# Angular overlap splittings of octahedron and tetrahedron

## 1. Model

- A metal atom at the origin carries five real, orthonormal d orbitals of energy $\varepsilon_d$.
- $N$ identical ligands sit at one distance from it, along unit vectors $\mathbf n_l$. Each carries three orthonormal p orbitals of energy $\varepsilon_L$: a σ orbital along $\mathbf n$ and two π orbitals along $\mathbf u$ and $\mathbf v$. The triple $\mathbf u,\mathbf v,\mathbf n$ is orthonormal.
- Orbitals on different ligands have zero overlap and zero Hamiltonian element.
- Ligation is linear, meaning that each bond is axially symmetric. The σ orbital overlaps the d orbital of σ symmetry about the bond by $s_\sigma$. Each π orbital overlaps its d partner by the same $s_\pi$. Orbitals of different symmetry about the bond do not overlap.
- Metal–ligand elements follow the Wolfsberg–Helmholz rule with a constant $K$: $H_{ij}=\kappa S_{ij}$, where $\kappa=\tfrac12K(\varepsilon_d+\varepsilon_L)$.
- The one-electron energies $E$ solve $\det(H-ES)=0$.

Measure levels from the bare d level, $\xi=E-\varepsilon_d$. Define two energies, both taken positive:

$$D=\varepsilon_d-\varepsilon_L,\qquad W=\varepsilon_d-\kappa .$$

## 2. Reduction to two-level blocks

Collect the metal–ligand overlaps in a $5\times3N$ matrix $B$. Then

$$H=\begin{pmatrix}\varepsilon_d\mathbf 1&\kappa B\\ \kappa B^T&\varepsilon_L\mathbf 1\end{pmatrix},\qquad S=\begin{pmatrix}\mathbf 1&B\\ B^T&\mathbf 1\end{pmatrix}.$$

Let $\mathbf c$ be one of five orthonormal eigenvectors of $BB^T$, with eigenvalue $G$. Require every $G<1$, so that $S$ is positive definite.

For $G>0$ the ligand combination $B^T\mathbf c/\sqrt G$ is normalised. It overlaps the d combination $\mathbf c$ by $\sqrt G$, the *group overlap*, and is orthogonal to the other four d combinations and to their ligand partners. The problem therefore separates into $2\times2$ blocks. Ligand combinations without a partner stay at $\varepsilon_L$, and a d combination with $G=0$ stays at $\varepsilon_d$.

Each block gives

$$\begin{vmatrix}-\xi&-\sqrt G\,(\xi+W)\\ -\sqrt G\,(\xi+W)&-D-\xi\end{vmatrix}=\xi(\xi+D)-G(\xi+W)^2=0 .\tag{1}$$

For $0<G<1$ this quadratic opens upward, is negative at $\xi=0$ and is not positive at $\xi=-D$. One root thus lies at or below $\varepsilon_L$ (bonding). The other lies above $\varepsilon_d$ (antibonding) and tends to the d level as $G\to0$:

$$\xi(G)=\frac{2GW-D+\sqrt{D^2+4GW(W-D)}}{2(1-G)} .\tag{2}$$

Insert a power series in (1) and match orders:

$$\xi(G)=\frac{W^2}{D}\,G+\frac{W^3}{D^2}\Big(2-\frac WD\Big)G^2+O(G^3).\tag{3}$$

A single ligand has $G=s_\sigma^2,\ s_\pi^2,\ s_\pi^2,\ 0,\ 0$. Its first-order shifts define the angular overlap parameters

$$e_\sigma=\frac{W^2}{D}s_\sigma^2,\qquad e_\pi=\frac{W^2}{D}s_\pi^2 .\tag{4}$$

A positive value means that the d level is raised. For any number of ligands, the first-order shifts are the eigenvalues of

$$V=\frac{W^2}{D}\,BB^T .\tag{5}$$

This $5\times5$ matrix is the **five-level model**, or angular overlap model. Its eigenvalues are written $V(e_g)$, $V(t_{2g})$ and so on.

## 3. Angular factors

Write the angular part of a d orbital as $\sqrt{15/8\pi}\;\hat{\mathbf r}\cdot Q\hat{\mathbf r}$, with $Q$ a real, symmetric, traceless $3\times3$ matrix. Two such orbitals have the scalar product $\operatorname{tr}(QQ')$. Use the basis order $z^2,\ x^2-y^2,\ xy,\ xz,\ yz$, with

$$Q_{z^2}=\frac{\operatorname{diag}(-1,-1,2)}{\sqrt6},\qquad Q_{x^2-y^2}=\frac{\operatorname{diag}(1,-1,0)}{\sqrt2},\qquad Q_{xy}=\frac{\hat{\mathbf x}\hat{\mathbf y}^T+\hat{\mathbf y}\hat{\mathbf x}^T}{\sqrt2},$$

and $Q_{xz}$, $Q_{yz}$ formed like $Q_{xy}$.

The d orbitals adapted to a bond along $\mathbf n$ are $(3\mathbf n\mathbf n^T-\mathbf 1)/\sqrt6$ for σ and $(\mathbf u\mathbf n^T+\mathbf n\mathbf u^T)/\sqrt2$ for π, with a second π orbital built from $\mathbf v$. Their components in the fixed basis are the angular factors

$$F^\sigma_i=\sqrt{\tfrac32}\;\mathbf n\cdot Q_i\mathbf n,\qquad F^u_i=\sqrt2\;\mathbf u\cdot Q_i\mathbf n,\qquad F^v_i=\sqrt2\;\mathbf v\cdot Q_i\mathbf n .$$

Each of the three is a unit vector with five components. Explicitly,

$$F^\sigma=\Big(\tfrac12(3n_z^2-1),\ \tfrac{\sqrt3}{2}(n_x^2-n_y^2),\ \sqrt3\,n_xn_y,\ \sqrt3\,n_xn_z,\ \sqrt3\,n_yn_z\Big).\tag{6}$$

Each ligand supplies three columns of $B$: $s_\sigma F^\sigma$, $s_\pi F^u$ and $s_\pi F^v$. Hence $BB^T$ and $V$ are sums over ligands:

$$BB^T=s_\sigma^2A_\sigma+s_\pi^2A_\pi,\qquad V=e_\sigma A_\sigma+e_\pi A_\pi ,\tag{7}$$

$$(A_\sigma)_{ij}=\sum_lF^\sigma_iF^\sigma_j,\qquad (A_\pi)_{ij}=\sum_l\big(F^u_iF^u_j+F^v_iF^v_j\big).$$

The completeness relation $\mathbf u\mathbf u^T+\mathbf v\mathbf v^T=\mathbf 1-\mathbf n\mathbf n^T$ removes the choice of π axes:

$$F^u_iF^u_j+F^v_iF^v_j=2\,\mathbf n\cdot Q_iQ_j\mathbf n-\tfrac43F^\sigma_iF^\sigma_j .$$

Suppose that the directions satisfy $\sum_l\mathbf n_l\mathbf n_l^T=\tfrac N3\mathbf 1$. The first term then sums to $\tfrac{2N}{3}\operatorname{tr}(Q_iQ_j)=\tfrac{2N}{3}\delta_{ij}$, so

$$A_\pi=\tfrac{2N}{3}\mathbf 1-\tfrac43A_\sigma,\qquad V=\tfrac{2N}{3}e_\pi\mathbf 1+\tfrac13(3e_\sigma-4e_\pi)A_\sigma .\tag{8}$$

Under this condition $A_\sigma$ fixes the whole level pattern, and every splitting is proportional to $3e_\sigma-4e_\pi$.

## 4. Octahedron

Put six ligands on the Cartesian axes. Equation (6) gives:

| Ligands | $F^\sigma_{z^2}$ | $F^\sigma_{x^2-y^2}$ | $F^\sigma_{xy},F^\sigma_{xz},F^\sigma_{yz}$ |
|---|---|---|---|
| $\pm x$ | $-1/2$ | $\sqrt3/2$ | $0$ |
| $\pm y$ | $-1/2$ | $-\sqrt3/2$ | $0$ |
| $\pm z$ | $1$ | $0$ | $0$ |

The diagonal sums are $2(\tfrac14+\tfrac14+1)=3$ and $2(\tfrac34+\tfrac34)=3$. The cross term cancels between the $x$ and $y$ ligands. Since $\sum_l\mathbf n_l\mathbf n_l^T=2\cdot\mathbf 1$, equation (8) applies:

$$A_\sigma=\operatorname{diag}(3,3,0,0,0),\qquad A_\pi=\operatorname{diag}(0,0,4,4,4).$$

The pair $z^2,\ x^2-y^2$ is $e_g$ and the triple $xy,\ xz,\ yz$ is $t_{2g}$. With $\Delta_o=V(e_g)-V(t_{2g})$,

$$\boxed{V(e_g)=3e_\sigma,\qquad V(t_{2g})=4e_\pi,\qquad \Delta_o=3e_\sigma-4e_\pi}\tag{9}$$

The $e_g$ pair is σ antibonding and the $t_{2g}$ triple is π antibonding. The pair lies higher when $e_\pi<\tfrac34e_\sigma$.

## 5. Tetrahedron

Put four ligands on alternate corners of a cube with edges along the axes. Each has $n_x^2=n_y^2=n_z^2=\tfrac13$, so the first two components of (6) vanish. The other three are:

| $\sqrt3\,\mathbf n$ | $\sqrt3\,F^\sigma_{xy}$ | $\sqrt3\,F^\sigma_{xz}$ | $\sqrt3\,F^\sigma_{yz}$ |
|---|---|---|---|
| $(1,1,1)$ | $1$ | $1$ | $1$ |
| $(1,-1,-1)$ | $-1$ | $-1$ | $1$ |
| $(-1,1,-1)$ | $-1$ | $1$ | $-1$ |
| $(-1,-1,1)$ | $1$ | $-1$ | $-1$ |

The three columns of factors are mutually orthogonal, and each gives $\sum_l(F^\sigma_i)^2=\tfrac43$. Since $\sum_l\mathbf n_l\mathbf n_l^T=\tfrac43\mathbf 1$, equation (8) gives $A_\pi=\tfrac83\mathbf 1-\tfrac43A_\sigma$:

$$A_\sigma=\operatorname{diag}\big(0,0,\tfrac43,\tfrac43,\tfrac43\big),\qquad A_\pi=\operatorname{diag}\big(\tfrac83,\tfrac83,\tfrac89,\tfrac89,\tfrac89\big).$$

The pair is now labelled $e$ and the triple $t_2$:

$$\boxed{V(t_2)=\tfrac43e_\sigma+\tfrac89e_\pi,\qquad V(e)=\tfrac83e_\pi}\tag{10}$$

Define $\Delta_t=V(t_2)-V(e)$, triple minus pair, which is opposite to the convention for $\Delta_o$. At equal $e_\sigma$ and $e_\pi$ in the two geometries,

$$\boxed{\Delta_t=\tfrac43e_\sigma-\tfrac{16}{9}e_\pi=\tfrac49\,\Delta_o}\tag{11}$$

The level order is inverted, and the factor $\tfrac49$ is independent of $e_\pi/e_\sigma$. If both overlaps of the tetrahedron are instead $f$ times those of the octahedron, at the same $W$ and $D$, equation (4) gives $\Delta_t=\tfrac49f^2\Delta_o$.

## 6. Comparison with the general statement

**Any geometry.** The angular factors are unit vectors, so $\operatorname{tr}A_\sigma=N$ and $\operatorname{tr}A_\pi=2N$. Therefore

$$\operatorname{tr}V=N(e_\sigma+2e_\pi).\tag{12}$$

Weighting the levels by their degeneracies, (9) gives $6e_\sigma+12e_\pi$ and (10) gives $4e_\sigma+8e_\pi$. Both satisfy (12).

**Any cubic shell.** Let the ligand set be invariant under $O_h$ or $T_d$, with the cube axes along $x,y,z$. Vectors transform irreducibly under both groups, so Schur's lemma gives $\sum_l\mathbf n_l\mathbf n_l^T=\tfrac N3\mathbf 1$ and (8) holds. By the same lemma $A_\sigma$ is a constant $a_2$ on the pair and a constant $a_3$ on the triple.

Define $q=n_x^4+n_y^4+n_z^4$ for each ligand. From (6),

$$\sum_{i\in\text{pair}}(F^\sigma_i)^2=\tfrac12(3q-1),\qquad \sum_{i\in\text{triple}}(F^\sigma_i)^2=\tfrac32(1-q).$$

Sum over ligands and divide by the degeneracies:

$$a_2=\tfrac14\sum_l(3q_l-1),\qquad a_3=\tfrac12\sum_l(1-q_l).$$

Equation (8) then yields

$$V(\text{pair})-V(\text{triple})=(3e_\sigma-4e_\pi)\sum_l\frac{5q_l-3}{12}.\tag{13}$$

| Shell | $N$ | $q$ | $\sum_l(5q_l-3)/12$ |
|---|---|---|---|
| octahedron | $6$ | $1$ | $1$ |
| tetrahedron | $4$ | $1/3$ | $-4/9$ |
| cube | $8$ | $1/3$ | $-8/9$ |
| cuboctahedron | $12$ | $1/2$ | $-1/2$ |

The first two rows reproduce (9) and (11). The ratio $-\tfrac49$ is the product of $\tfrac46$, from the number of ligands, and $-\tfrac23$, from the ratio of $5q-3$ on a body diagonal to its value on an axis.

## 7. Numbers: an octahedral model of Cr³⁺ in ruby

Represent the site by a $d^3$ ion in a regular octahedron of six oxygen ligands with filled p shells. All five parameters below are assumed, so the results belong to the model and are not data for ruby.

- Orbital energies: $\varepsilon_d$ = −11 eV and $\varepsilon_L$ = −15 eV.
- Wolfsberg–Helmholz constant: $K$ = 1.75.
- Overlaps: $s_\sigma$ = 0.15 and $s_\pi$ = 0.05.

They give $D$ = 4.00 eV and $W$ = 11.75 eV. From (4), $e_\sigma$ = 0.777 eV and $e_\pi$ = 0.0863 eV. A tetrahedron with the same parameters serves for comparison.

The values of $G$ follow from (7). The last column below is the antibonding level of the full non-orthogonal problem, which has 23 orbitals for the octahedron and 17 for the tetrahedron.

| Level | $G$, formula | $G$, value | $V$ (eV) | $\xi(G)$ from (2) (eV) |
|---|---|---|---|---|
| $e_g$ | $3s_\sigma^2$ | 0.0675 | 2.330 | 2.122 |
| $t_{2g}$ | $4s_\pi^2$ | 0.0100 | 0.345 | 0.337 |
| $t_2$ | $\tfrac43s_\sigma^2+\tfrac89s_\pi^2$ | 0.0322 | 1.112 | 1.046 |
| $e$ | $\tfrac83s_\pi^2$ | 0.00667 | 0.230 | 0.226 |

The five-level model gives $\Delta_o$ = 1.98 eV and $\Delta_t$ = 0.882 eV. The π term removes 14.8 % of the σ contribution to $\Delta_o$.

**Filling.** The octahedron holds $36+3$ electrons. The 18 levels at or below $\varepsilon_L$ take 36, which leaves $t_{2g}^3$. In the five-level model, promoting one electron to $e_g$ costs $\Delta_o$. This corresponds to a wavenumber of 1.60 × 10⁴ cm⁻¹, or a wavelength of 625 nm.

**Repulsion.** Add to the five-level model a rotationally invariant repulsion among the three d electrons. Consider the Slater determinants with all spins parallel,

$$\Phi_0=|xy,\ xz,\ yz|,\qquad \Phi_1=|x^2-y^2,\ xz,\ yz| .$$

A rotation by $\pi/4$ about $z$ turns $xy$ into $x^2-y^2$, up to sign, and rotates $xz$ and $yz$ among themselves. It therefore maps $\Phi_0$ to $\pm\Phi_1$, and the two have the same mean repulsion. Their mean energies differ by $\Delta_o$ at any strength of the repulsion.

## 8. The ratio at finite overlap

Let $\tilde\Delta_o$ and $\tilde\Delta_t$ be the splittings computed from (2). The parameters of Section 7 give $\tilde\Delta_o$ = 1.78 eV and $\tilde\Delta_t$ = 0.819 eV. These lie 10.1 % and 7.1 % below the five-level values.

Rearranging (1) relates each level to its first-order value $V=GW^2/D$:

$$\frac{\xi}{V}=\frac{(1+\xi/W)^2}{1+\xi/D}.$$

The right side is below one for $0<\xi<W(W-2D)/D$. This bound is 11.0 eV here, and all four levels lie below it.

The squared group overlaps obey the $\tfrac49$ rule at any overlap:

$$G_{t_2}-G_e=\tfrac49\,(G_{e_g}-G_{t_{2g}}).$$

A departure of $\tilde\Delta_t/\tilde\Delta_o$ from $\tfrac49$ therefore comes from the nonlinearity of $\xi(G)$. By (3), two levels $a$ and $b$ differ by

$$\xi(G_a)-\xi(G_b)=\frac{W^2}{D}(G_a-G_b)\Big[1+\frac WD\Big(2-\frac WD\Big)(G_a+G_b)+O(G^2)\Big].$$

Use $G_{t_2}+G_e-G_{e_g}-G_{t_{2g}}=-\tfrac53s_\sigma^2-\tfrac49s_\pi^2$, and scale both overlaps by a common factor $t$. For $3s_\sigma^2\ne4s_\pi^2$,

$$\frac{\tilde\Delta_t}{\tilde\Delta_o}=\frac49\big[1+Ct^2+O(t^4)\big],\qquad C=\frac WD\Big(\frac WD-2\Big)\Big(\frac53s_\sigma^2+\frac49s_\pi^2\Big).\tag{14}$$

The assumed parameters give $C$ = 0.106.

| $t$ | $\tilde\Delta_t/\tilde\Delta_o$ from (2) | $\tfrac94\tilde\Delta_t/\tilde\Delta_o-1$ | $Ct^2$ |
|---|---|---|---|
| $1$ | 0.4590 | 0.0329 | 0.1063 |
| $1/2$ | 0.4531 | 0.0195 | 0.0266 |
| $1/4$ | 0.4472 | 0.0061 | 0.0066 |
| $1/8$ | 0.4452 | 0.0016 | 0.0017 |

Down the table the ratio falls toward $\tfrac49$ = 0.4444, and the last two columns approach each other.

How well does the $\tfrac49$ rule hold as the overlaps grow? The plot shows $\tilde\Delta_t/\tilde\Delta_o$ from (2) and its expansion (14) against $t$, with overlaps $ts_\sigma$ and $ts_\pi$ at fixed $s_\sigma$ = 0.15, $s_\pi$ = 0.05, $D$ = 4.00 eV and $W$ = 11.75 eV. The full ratio follows the expansion at small $t$ and then bends away below it, so that at $t=1$ it exceeds $\tfrac49$ by only 3.3 %, against 10.6 % from the $t^2$ term.

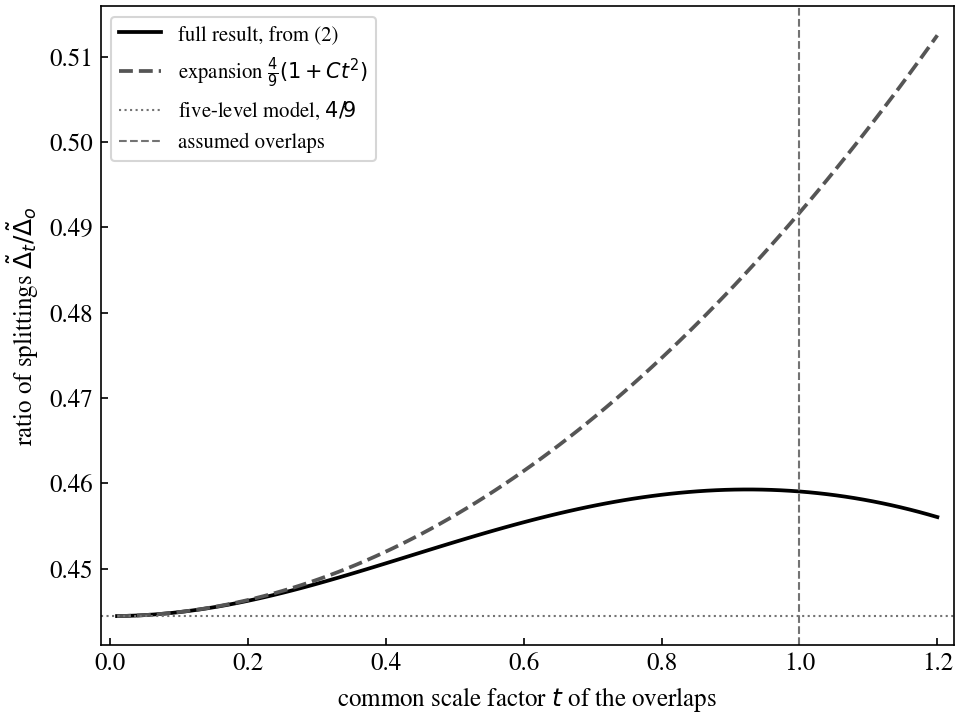

Equations (9)–(13) are identities of the five-level model for identical, equidistant, linearly ligating ligands that do not couple to one another. In the non-orthogonal model they give the antibonding levels to second order in the overlaps $s_\sigma$ and $s_\pi$.